## Setting and conventions

Consider a planar Cu₂(OH)₂ core in a model: two equivalent copper sites, two bridging oxygens, and one unpaired electron per site in real, orthogonal orbitals $a$ and $b$. Let $\theta$ be the Cu–O–Cu angle. The coupling is

$$J \equiv E_T-E_S ,$$

so $J>0$ is antiferromagnetic (singlet lowest).

With $(ij|kl)$ the Coulomb integral between the charge clouds $ij$ and $kl$, set $J_{aa}=(aa|aa)$, $J_{ab}=(aa|bb)$, $K_{ab}=(ab|ab)$, $L=(aa|ab)=(bb|ab)$ and $U=J_{aa}-J_{ab}>0$.

The molecular orbitals $(a\pm b)/\sqrt2$ have energies $e_1$ (plus) and $e_2$ (minus). They belong to the spin-averaged mean-field operator with $a$ and $b$ singly occupied, $F=h+\sum_{k=a,b}(\hat J_k-\tfrac12\hat K_k)$. Its off-diagonal element is $t=h_{ab}+2L-L=h_{ab}+L$, so $e_1-e_2=2t$.

**Predict:** which singlet can mix with the covalent one, $(ab+ba)/\sqrt2$?

The even ionic one, $(aa+bb)/\sqrt2$. Measured from $2h_{aa}+J_{ab}$, the triplet lies at $-K_{ab}$ and the two singlets form

$$\begin{pmatrix}K_{ab} & 2t\\ 2t & U+K_{ab}\end{pmatrix}.$$

The lower root gives

$$J=-2K_{ab}+\tfrac12\left[\sqrt{U^2+4(e_1-e_2)^2}-U\right].$$

For $2|e_1-e_2|\ll U$ this becomes the Hay–Thibeault–Hoffmann formula:

$$J\simeq-2K_{ab}+\frac{(e_1-e_2)^2}{J_{aa}-J_{ab}} .$$

### Where the angle enters

Let each copper lobe point at an oxygen. It couples with strength $V_p$ to the oxygen p orbital along the bond and with $V_s$ to the s orbital. These filled levels lie $\Delta_p$ and $\Delta_s$ below the copper level, and the couplings are small beside these gaps. The two bond directions have scalar product $\cos\theta$, and both bridges contribute with the same sign. To second order,

$$|e_1-e_2|=D\,|\cos\theta+r|,\qquad D=\frac{4V_p^2}{\Delta_p},\qquad r=\frac{V_s^2\Delta_p}{V_p^2\Delta_s}.$$

Take the assumed values $D=$ 1.8 eV, $r=$ 0.05, $K_{ab}=$ 5 meV and, with the oxygens' charge clouds frozen, $U=$ 8 eV. All four are held fixed as $\theta$ varies.

## A wrong attempt

**This attempt is wrong. Look for the line that fails.**

*Task: find $J$ at $\theta=$ 101°.*

1. The splitting is $|e_1-e_2|=$ 0.253 eV.
2. Moving an electron from one copper to the other costs the frozen value, $U=$ 8 eV.
3. The second term of the formula is therefore 8.03 meV.
4. Subtracting $2K_{ab}=$ 10.0 meV gives $J=$ −1.97 meV.
5. "The core is ferromagnetic, and this is its quantitative coupling."

## The symptom

**Predict:** how far must $U$ fall before the answer changes sign?

Setting $J=0$ gives

$$U^*=\frac{(e_1-e_2)^2}{2K_{ab}}=\text{6.42 eV}.$$

The verdict thus rests on a margin of 1.58 eV in $U$. Now look at what the ionic configuration does to its surroundings. Relative to the covalent one, it puts $-e$ on one copper and $+e$ on the other. At each oxygen, a distance $d$ from both, the field components along the Cu–Cu axis add and the others cancel:

$$E=\frac{2e\sin(\theta/2)}{4\pi\varepsilon_0d^2}.$$

For an assumed $d=$ 2 Å this is 5.56 V/Å. A polarisable oxygen cannot stay frozen in that field.

## The faulty line

Line 2 fails. It charges the ionic configuration the full frozen-ligand repulsion, although the ligands can polarise and lower that cost. Line 5 then treats the result as quantitative. The two-orbital algebra is sound; the energy put into its denominator is not.

## The mended derivation

Give each bridging oxygen a polarisability $4\pi\varepsilon_0\alpha_v$, with an assumed polarisability volume $\alpha_v=$ 2 Å³. In this model the two induced point dipoles respond to the copper charges and not to each other, and no other ligands polarise.

A dipole $p$ in the field $E$ has energy

$$\frac{p^2}{2(4\pi\varepsilon_0\alpha_v)}-pE .$$

**Predict:** what does its minimum contribute, and to which configurations?

The minimum is $-\tfrac12(4\pi\varepsilon_0\alpha_v)E^2$. Two oxygens lower each ionic configuration by

$$P=\frac{4\alpha_v e^2\sin^2(\theta/2)}{4\pi\varepsilon_0d^4}.$$

The covalent singlet and the triplet have one electron on each copper, so they produce no extra field and are not shifted.

One more premise is needed. Let the ligand excitation energies lie far above all other energies of the model, so that the dipoles follow each electron transfer at once. Then $t$ and $K_{ab}$ keep their values, with $e_1-e_2=2t$ still taken from $F$ without the polarisation term. The singlet matrix changes in one place, $U\to U_s$:

$$U_s=J_{aa}-J_{ab}-P,\qquad J\simeq-2K_{ab}+\frac{(e_1-e_2)^2}{U_s},$$

for $U_s>0$ and $2|e_1-e_2|\ll U_s$.

**Predict:** is $P$ larger than the margin found above?

At 101°, $P=$ 4.29 eV, which exceeds it. Hence $U_s=$ 3.71 eV, the second term becomes 17.3 meV, and

$$J=\text{7.30 meV}.$$

The model core is antiferromagnetic. The unexpanded square root with the same $U_s$ gives 7.22 meV, so the expansion is not what changed the sign.

## The size of the error

At 101° the frozen-ligand attempt misses the model's coupling by

$$(e_1-e_2)^2\left(\frac1{U_s}-\frac1U\right)=\text{9.27 meV},$$

enough to reverse the sign. The same comparison across the bridge angle reads:

| $\theta$ (degrees) | $J$, frozen ligands (meV) | $J$, polarised ligands (meV) |
|---|---|---|
| 97 | −7.91 | −5.78 |
| 101 | −1.97 | 7.30 |
| 105 | 7.66 | 30.7 |

**Predict:** which way does polarisation move the angle at which $J=0$?

A smaller denominator strengthens the antiferromagnetic term, so a smaller splitting suffices to balance $2K_{ab}$. The crossing moves from 102.0° to 99.1°, an error of 2.8° for the frozen-ligand attempt.

The direction of the trend survives the slip. Once $\cos\theta<-r$, opening the angle towards 180° increases $|e_1-e_2|$. It also increases $P$ and so reduces $U_s$. Both versions of $J$ therefore rise with angle while $U_s>0$.

Polarised ligands give a coupling that rises faster with $\theta$ than frozen ligands do, and that crosses $J=0$ at a smaller angle. The curves show $J$ from the expanded formula in both versions, with $D=$ 1.8 eV, $r=$ 0.05, $K_{ab}=$ 5 meV, frozen-ligand $U=$ 8 eV, $d=$ 2 Å and $\alpha_v=$ 2 Å³ held fixed. Between the two crossings the versions disagree about the sign of $J$.

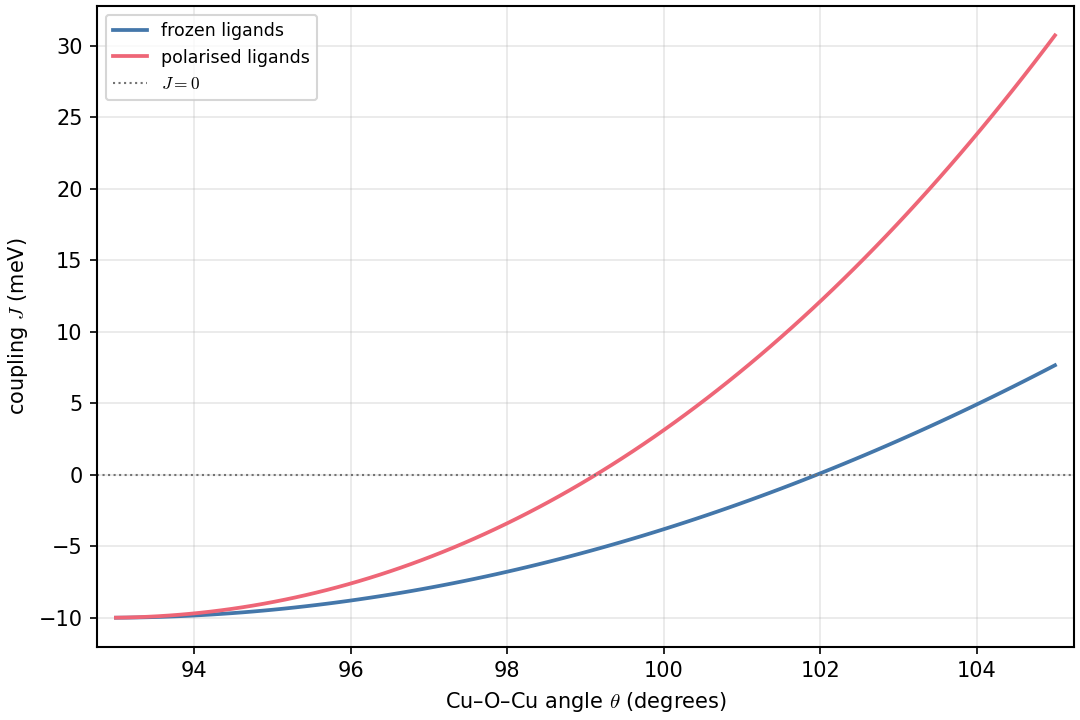

The magnitude does not survive. From the mended formula,

$$\frac{\partial J}{\partial U_s}=-\frac{(e_1-e_2)^2}{U_s^2},$$

so at 101° a small error in $U_s$ changes $J$ at a rate of 4.66 meV per eV. Since $P$ rests here on assumed parameters, the mended numbers describe the model core. A quantitative $J$ for a particular compound would require its own screened $U_s$, together with its own $K_{ab}$ and $e_1-e_2$.